\section*{Margin comments on the SO(2,1) algebra of the radial Coulomb and Kratzer problems}

\paragraph{At the Hamiltonian: what the algebra acts on.}
Set $\hbar=1$ and measure $r$ in a fixed length unit, so that $r$ is a pure number. For mass $\mu>0$, Coulomb coefficient $Z>0$ and core coefficient $B$, write the radial function as $R=u/r$. Then $p_r=-i(\partial_r+1/r)$ on $R$ becomes $p=-i\,d/dr$ on $u$, and
\begin{equation}
H=\frac{1}{2\mu}\left(p^2+\frac{g}{r^2}\right)-\frac{Z}{r},\qquad g=l(l+1)+2\mu B .
\end{equation}
The core term $B/r^2$ has the form of the centrifugal term and is absorbed in $g$. The premises below are $g\ge 0$, $E<0$ and a finite Coulomb energy, that is, a finite $\int|u|^2\,dr/r$.

\paragraph{At the generators: the $g/r$ term and the commutators.}
Let $A=rp^2+g/r$ and define
\begin{equation}
T_3=\tfrac12(A+r),\qquad T_1=\tfrac12(A-r),\qquad T_2=rp .
\end{equation}
Under a dilation $r$ has degree $1$ and $A$ has degree $-1$, so $[T_2,r]=-ir$ and $[T_2,A]=iA$. Direct differentiation gives $[A,r]=-2r\,d/dr=-2iT_2$. Hence
\begin{equation}
[T_1,T_2]=-iT_3,\qquad [T_2,T_3]=iT_1,\qquad [T_3,T_1]=iT_2 .
\end{equation}
The minus sign in the first relation distinguishes so(2,1) from so(3).

\paragraph{At the Casimir operator: where $k$ comes from.}
The difference of squares is $T_3^2-T_1^2=\tfrac12(Ar+rA)=-r^2\frac{d^2}{dr^2}-r\frac{d}{dr}+g$. The derivative terms equal $T_2^2$, so
\begin{equation}
T_3^2-T_1^2-T_2^2=g\equiv k(k-1),\qquad k=\tfrac12+\sqrt{(l+\tfrac12)^2+2\mu B}.
\end{equation}
The upper root is taken, and $g\ge0$ means $k\ge1$.

\paragraph{At ``the generators are Hermitian'': in which scalar product?}
Use
\begin{equation}
(v,u)=\int_0^\infty v^*u\,\frac{dr}{r}.
\end{equation}
The weight $1/r$ cancels the factor $r$ in $T_2$ and in $rp^2$, and integration by parts makes all three generators symmetric on functions that start as $r^k$ and decay exponentially. Near $r=0$ the eigenfunctions of $T_3$ can start as $r^k$ or $r^{1-k}$. For $k\ge1$ the second makes $(u,u)$ diverge, so the premise of finite Coulomb energy selects $r^k$.

\paragraph{At ``the spectrum of $T_3$ is $k,k+1,\dots$'': why it stops below.}
With $T_\pm=T_1\pm iT_2$ the commutators give $[T_3,T_\pm]=\pm T_\pm$ and $T_+T_-=T_3^2-T_3-g$. For a normalised eigenfunction with $T_3u=mu$,
\begin{equation}
(T_-u,T_-u)=m(m-1)-k(k-1)=(m-k)(m+k-1)\ge0 .
\end{equation}
Moreover
\begin{equation}
(u,T_3u)=\tfrac12\int_0^\infty\left(|u'|^2+\frac{g|u|^2}{r^2}+|u|^2\right)dr>0,
\end{equation}
so $m>0$ and therefore $m\ge k$. On an eigenfunction $T_-=m-r-r\,d/dr$, which preserves the behaviour at both ends. Repeated lowering must thus end, and it ends at $m=k$. Since $(T_+u,T_+u)=m(m+1)-k(k-1)>0$, raising never ends. The eigenvalues are $m=n_r+k$ with $n_r=0,1,2,\dots$

\paragraph{At the tilt: what is rotated, and by how much.}
Put $\kappa=\sqrt{-2\mu E}$. Multiplying the Schr\"odinger equation by $r$ gives an operator linear in the generators:
\begin{equation}
r(H-E)=\frac{(1+\kappa^2)T_3+(1-\kappa^2)T_1}{2\mu}-Z .
\end{equation}
The operator $e^{i\theta T_2}$ is the dilation $w(r)\mapsto w(e^\theta r)$. With $e^\theta=\kappa$ the $T_1$ term disappears:
\begin{equation}
e^{-i\theta T_2}\,r(H-E)\,e^{i\theta T_2}=\frac{\kappa}{\mu}T_3-Z .
\end{equation}
A bound state $u(r)=w(\kappa r)$ therefore requires $T_3w=(\mu Z/\kappa)w$. Equating $\mu Z/\kappa$ to $n_r+k$ yields
\begin{equation}
E=-\frac{\mu Z^2}{2(n_r+k)^2}.
\end{equation}

\paragraph{At the general proof: two functions give the two lowest eigenvalues.}
Let $x=\kappa r$ and take $\phi_0=x^ke^{-x}$ and $\phi_1=x^{k+1}e^{-x}$. Differentiation gives
\begin{equation}
T_3\phi_0=k\phi_0,\qquad T_3\phi_1=(k+1)\phi_1-k\phi_0 ,
\end{equation}
so their span is mapped into itself and truncation introduces no error. The functions are not orthogonal. Divided by $(\phi_0,\phi_0)$, the matrices of $T_3$ and of the overlap are
\begin{equation}
G=k\begin{pmatrix}1&k\\ k&\tfrac12(2k^2+k+1)\end{pmatrix},\qquad
S=\begin{pmatrix}1&k\\ k&\tfrac12k(2k+1)\end{pmatrix},
\end{equation}
and
\begin{equation}
\det(G-mS)=\tfrac12k\,(k-m)(k+1-m).
\end{equation}
The roots $m=k$ and $m=k+1$ are the general eigenvalues for $n_r=0$ and $n_r=1$. Their eigenfunctions are $\phi_0$ and $\phi_1-k\phi_0=x^k(x-k)e^{-x}$.

\paragraph{At ``the eigenfunctions'': one matrix, two dilations.}
At fixed $Z$ the two roots demand different scales, $\kappa_0=\mu Z/k$ and $\kappa_1=\mu Z/(k+1)$. The physical functions are
\begin{equation}
u_0=r^ke^{-\kappa_0r},\qquad u_1=r^k(\kappa_1r-k)e^{-\kappa_1r}.
\end{equation}
They are orthogonal with the ordinary weight $dr$, because
\begin{equation}
\int_0^\infty u_0u_1\,dr\;\propto\;\frac{(2k+1)\kappa_1}{\kappa_0+\kappa_1}-k=0 .
\end{equation}

\paragraph{At the normalisation: a mean value for free.}
Since $x=T_3-T_1$ in the scaled variable and $T_1=\tfrac12(T_++T_-)$ has no diagonal element, $(w,xw)=m(w,w)$. In the ordinary normalisation this reads
\begin{equation}
\left\langle\frac1r\right\rangle=\frac{\kappa}{m}=\frac{\mu Z}{(n_r+k)^2}.
\end{equation}

\paragraph{At the quantum defect: numbers for a model donor.}
Consider a model shallow donor in an isotropic single-valley semiconductor, with assumed relative permittivity $\varepsilon=10$, assumed mass $\mu=0.2\,m_e$ and a repulsive core of assumed strength $b=2\mu B/\hbar^2=0.11$, common to the s and p series. With $\hbar$ restored and $Z=q^2/(4\pi\varepsilon_0\varepsilon)$, where $q$ is the elementary charge, the energy scale is $R^*=\mu Z^2/(2\hbar^2)=27.2$ meV. Label the levels by $n=n_r+l+1$. Then
\begin{equation}
E_{nl}=-\frac{R^*}{(n-\delta_l)^2},\qquad
\delta_l=l+1-k=-\frac{b}{\,l+\tfrac12+\sqrt{(l+\tfrac12)^2+b}\,}.
\end{equation}
The defect depends on $l$ but not on $n$. Here $-\delta_s=0.100$ and $-\delta_p=0.0362$. The table compares the roots of the two-function matrix problem with $n_r+k$.

\begin{center}
\begin{tabular}{ccccc}
Level & $n_r$ & Root $m$ & $n_r+k$ & $-E$ (meV)\\ \hline
1s & 0 & 1.1000 & 1.1000 & 22.49\\
2s & 1 & 2.1000 & 2.1000 & 6.170\\
2p & 0 & 2.0362 & 2.0362 & 6.563\\
3p & 1 & 3.0362 & 3.0362 & 2.952
\end{tabular}
\end{center}

The repulsive core raises 2s above 2p, because $-\delta_l$ decreases with $l$. The splitting in this model is 0.393 meV. The node of the 2s function lies where $\kappa_1r=k$, that is, at $r=k(k+1)\hbar^2/(\mu Z)=6.11$ nm. For $b=0$ both defects vanish, $k=l+1$, and 2s and 2p coincide at $-R^*/4$.

How does the splitting of 2s and 2p grow with the strength of the core? The plot shows both energies against $b$ at fixed $\varepsilon=10$ and $\mu=0.2\,m_e$, with the model donor marked at $b=0.11$. From their common value at $b=0$ both levels rise, 2s faster than 2p, so the gap between them widens steadily over the range shown.

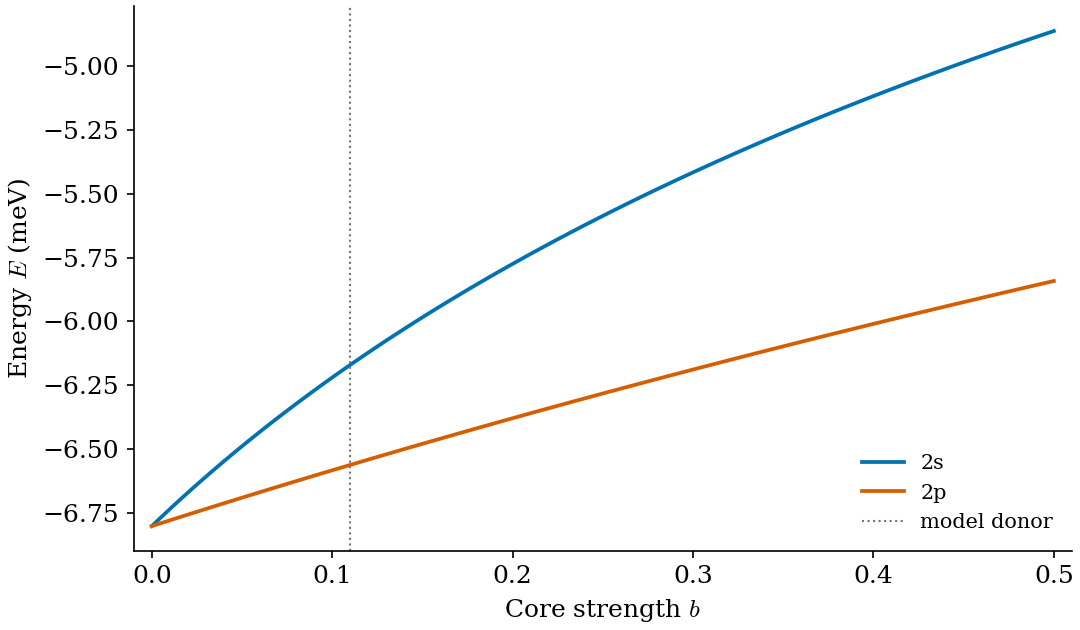

